# Critical composition of a glass that mixes in units

**Model.** Borosilicate glass is treated as a mixture of silica units, each holding $m$ SiO$_2$ molecules, with single B$_2$O$_3$ molecules. The value of $m$ is assumed to be 3. Let $x$ be the fraction of silica units among all mixing units (silica units plus B$_2$O$_3$ molecules), and $y$ the mole fraction of SiO$_2$ among all molecules. Pressure is fixed, and $W>0$ is constant. Per mole of mixing units, the Gibbs energy of mixing is

$$g(x)=RT\,[x\ln x+(1-x)\ln(1-x)]+W\,x(1-x).$$

## Wrong attempt: its answer is false

1. The curvature is $g''(x)=\dfrac{RT}{x(1-x)}-2W$.
2. It vanishes at the spinodal temperature $T_s(x)=\dfrac{2W}{R}\,x(1-x)$, whose maximum is $T_c=\dfrac{W}{2R}$ at $x_c=\tfrac12$.
3. Since $x$ is the mole fraction of SiO$_2$, the critical glass has $y_c=\tfrac12$. **(Wrong)**

**Stop and predict.** Take 3 mol SiO$_2$ and 3 mol B$_2$O$_3$. What is $x$, and does the curvature vanish at $T_c$?

## The symptom

The SiO$_2$ forms 1 mol of units beside 3 mol of B$_2$O$_3$, so $x=\tfrac14$. Line 2 then gives a spinodal temperature of 0.750 $T_c$. At $T_c$ itself the curvature is

$$g''(\tfrac14)=\tfrac{16}{3}RT_c-2W=\tfrac43RT_c>0,$$

because $W=2RT_c$. A critical mixture needs zero curvature at $T_c$, so the equimolar glass is not critical.

**Stop and predict.** Which of the three lines is at fault?

## The faulty line

Line 3. Lines 1 and 2 count units, whereas $y$ counts molecules. The two fractions coincide for every composition if $m=1$, but not if $m=3$.

## The mended derivation

For $T\ge T_c$, line 1 gives $g''\ge0$ at every composition, so the mixture does not separate. Just below $T_c$, $g''<0$ around $x=\tfrac12$, so it separates there. Hence $T_c=W/(2R)$ and $x_c=\tfrac12$ stand.

**Stop and predict.** How many moles of SiO$_2$ accompany each mole of B$_2$O$_3$ at $x=\tfrac12$?

One mole of mixing units holds $mx$ moles of SiO$_2$ and $1-x$ moles of B$_2$O$_3$. Therefore

$$y=\frac{mx}{mx+1-x},\qquad y_c=\frac{m/2}{m/2+1/2}=\frac{m}{m+1}.$$

There are $m$ moles of SiO$_2$ per mole of B$_2$O$_3$.

**Check in molecular variables.** One mole of molecules contains $s=y/m+1-y$ moles of mixing units, and $x=y/(ms)$. Its Gibbs energy of mixing is $\tilde g(y)=s\,g(x)$. Differentiating twice, with $dx/dy=1/(ms^2)$, gives

$$\frac{d^2\tilde g}{dy^2}=\frac{g''(x)}{m^2s^3}.$$

The factor $1/(m^2s^3)$ is positive, so both descriptions have the same spinodal, and its top lies at $y=m/(m+1)$.

$y$, the mole fraction of SiO$_2$, is varied over its whole range, and the spinodal temperature is plotted as $T_s/T_c$ for the model glass with $m$ held at 3, beside the curve that results from reading $x$ as $y$. Both curves reach the same height, but the mended one is skewed towards SiO$_2$ and peaks at $y=$ 0.750 instead of 0.500. At the equimolar composition it has only reached 0.750 $T_c$, the value found in the symptom.

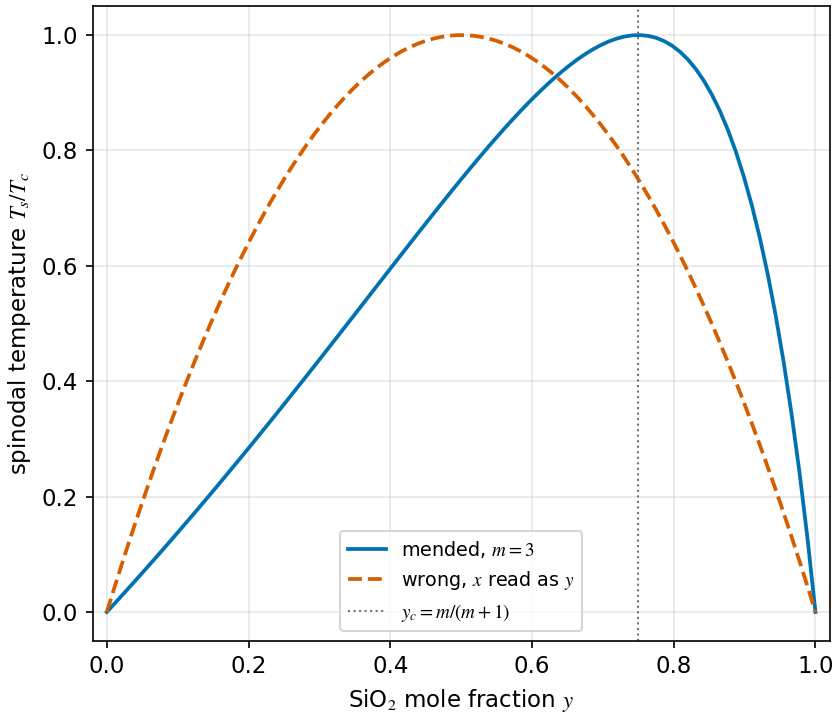

## Size of the error

For the model glass with $m=3$:

| Quantity | Wrong | Mended |
|---|---|---|
| Critical SiO$_2$ mole fraction | 0.500 | 0.750 |
| Moles of SiO$_2$ per mole of B$_2$O$_3$ | 1 | 3 |

The slip puts the critical mole fraction too low by 0.250, which is 33.3 % of the correct value. The critical temperature $W/(2R)$ is unaffected.